Problem. Derive the sum rule for Mulliken populations, find how far they can leave the Pauli interval [0, 2], and compare a minimal with an augmented basis for a model Li–F pair.

1. Sum rule and eigenvalues

Take real, normalised, linearly independent functions χ_μ with overlap matrix S. A closed-shell determinant of N electrons has N/2 orthonormal orbitals ψ_i, whose coefficients form the columns of C. Thus CᵀSC = 1, and the density matrix is P = 2CCᵀ. Define the gross population N_μ = (PS)_μμ. Cycling the trace gives

Σ N_μ = Tr(PS) = 2 Tr(CᵀSC) = N.

Also (PS)² = 4C(CᵀSC)CᵀS = 2PS, so each eigenvalue of PS is 0 or 2. The occupation of χ_μ, namely (SPS)_μμ = 2Σ_i ⟨χ_μ|ψ_i⟩², lies in [0, 2] by Bessel's inequality. But PS need not be symmetric, so its eigenvalues need not bound its diagonal.

2. Two functions: limits of the mixing

Doubly occupy ψ = aχ₁ + bχ₂, with overlap 0 < s < 1 and a² + b² + 2sab = 1. Then N₁ = 2(a² + sab) and N₂ = 2(b² + sab). With x = b/a,

N₂ = 2x(x + s)/(1 + 2sx + x²), N₁ = 2 − N₂.

The denominator is positive. Hence N₂ < 0 and N₁ > 2 when sab < −b², that is, in the window −s < x < 0. The roles are reversed for x < −1/s.

Expanding the denominator, and using x → 1/x to exchange the functions, gives

|x| ≪ 1: N₂ = 2sx + 2(1 − 2s²)x² + O(x³),
|x| ≫ 1: N₂ = 2 − 2s/x − 2(1 − 2s²)/x² + O(x⁻³).

The crossover is |x| = s: below it the overlap term sx outweighs x² in the numerator. Its counterpart for N₁ is |x| = 1/s.

3. Largest violation: limits of the overlap

The derivative dN₂/dx vanishes when sx² + 2x + s = 0, at x = [−1 ± √(1 − s²)]/s. There N₂ = 1 ∓ 1/√(1 − s²). These values enclose the limit 2 at infinite |x|, so

−V ≤ N₂ ≤ 2 + V, with V = 1/√(1 − s²) − 1.

With δ = 1 − s, the smaller eigenvalue of S, the binomial series gives

s ≪ 1: V = s²/2 + 3s⁴/8 + O(s⁶),
δ ≪ 1: V = 1/√(2δ) − 1 + √(2δ)/8 + O(δ^(3/2)).

The violation is unbounded as the basis approaches linear dependence. The crossover, defined by V = 1, lies at s = √3/2.

4. Dimensional analysis

Take normalised s-type Gaussians proportional to exp(−αr²) and exp(−βr²), with centres R apart. Exponents have dimension length⁻², so the dimensionless overlap depends on two groups, u = β/α and ρ = αR². Completing the square in the overlap integral gives

s = s₀ exp[−ρu/(1 + u)], s₀ = [2√u/(1 + u)]^(3/2).

Distance. The exponential equals exp(−R²/ℓ²), with crossover length ℓ = √(1/α + 1/β).

R ≪ ℓ: s = s₀(1 − R²/ℓ² + …),
R ≫ ℓ: V = (s₀²/2) exp(−2R²/ℓ²) (1 + 3s²/4 + …).

Divergence of V requires s → 1, hence u → 1 and ρ → 0. At u = 1, V = 1/√ρ − 1 + √ρ/4 + ….

Exponent ratio, at fixed ρ.

u → 0: s = 2^(3/2) u^(3/4) [1 − (ρ + 3/2)u + …],
u → ∞: s = 2^(3/2) u^(−3/4) exp(−ρ) [1 + (ρ − 3/2)/u + …].

Thus V vanishes for both very diffuse and very tight partners. Setting d(ln s)/du = 0 gives 3u² + 4ρu − 3 = 0, so s and V peak at

u* = [√(4ρ² + 9) − 2ρ]/3.

For small ρ, u* = 1 − 2ρ/3 + …; for large ρ, u* = [3/(4ρ)][1 − 9/(16ρ²) + …]. The leading terms cross at ρ = 3/4.

5. Model Li–F pair

Rock-salt LiF has a room-temperature lattice constant of 4.028 Å (compiled value, listed in "Compression behavior of lithium fluoride"). The nearest-neighbour distance is half of it, R = 2.014 Å.

Keep one doubly occupied orbital. The minimal basis has Gaussians χ₁ on F and χ₂ on Li, with assumed exponents α = 1.0 Å⁻² and β = 0.5 Å⁻². Augmentation adds χ₃ on Li, with assumed exponent 0.1 Å⁻².

Assume the fixed Fock operator −Δ|φ⟩⟨φ|, with Δ > 0. Here φ is a normalised Gaussian with assumed exponent 1.5 Å⁻², displaced from F towards Li by an assumed 0.2 Å. All results below belong to this model.

With t_μ = ⟨χ_μ|φ⟩, the Roothaan equations read −Δt(tᵀc) = εSc. Their lowest solution is the normalised projection of φ onto the basis:

c = S⁻¹t/√Q, ε = −ΔQ, Q = tᵀS⁻¹t.

Therefore N_μ = 2t_μ(S⁻¹t)_μ/Q, and the energy scale Δ cancels. For two functions, x = (t₂ − st₁)/(t₁ − st₂).

Here ρ = 4.06, above the crossover, and the overlap peaks at the Li exponent αu* = 0.179 Å⁻², between the two chosen.

Minimal basis (χ₁, χ₂): s = 0.237 and V = 0.0293. The mixing x = 0.0117 lies outside the window, giving N₁ = 1.9942 and N₂ = 0.0058, with Q = 0.8966.

Diffuse pair (χ₁, χ₃): s = 0.302 and V = 0.0488. Now x = −0.0436 lies inside the window, giving N₃ = -0.0231; the two-term weak-mixing expansion gives -0.0232.

The plot below shows the population of the Li function against the mixing x, at fixed overlaps s = 0.237 (minimal basis) and s = 0.302 (diffuse pair), together with the two-term expansion for the diffuse pair. Each exact curve is negative in its window −s < x < 0, where it dips to −V. The vertical lines mark the model's two mixings, which fall on opposite sides of x = 0, so only the diffuse pair leaves the Pauli interval.

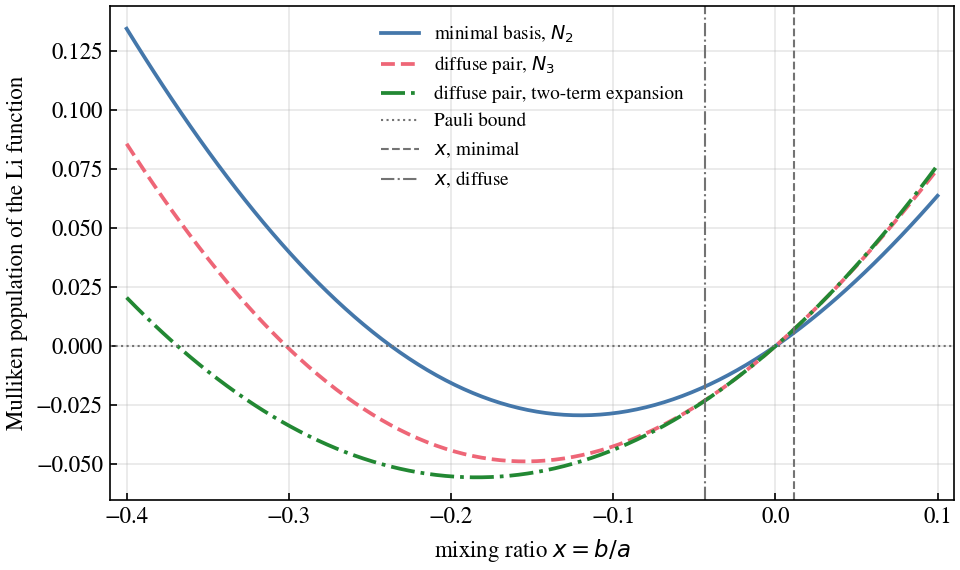

Augmented basis (χ₁, χ₂, χ₃): N₁ = 2.0127, N₂ = 0.0307 and N₃ = -0.0434, with Q = 0.9001. The occupation (SPS)₁₁ = 2t₁²/Q = 1.9920 obeys the Pauli bound.

The minimal and augmented spaces are nested, so their occupied orbitals overlap by √(Q_min/Q_aug) = 0.9981. Augmentation lowers the energy and preserves the sum of 2, yet it takes the Li population from 0.0058 to -0.0127 and raises the F population above 2.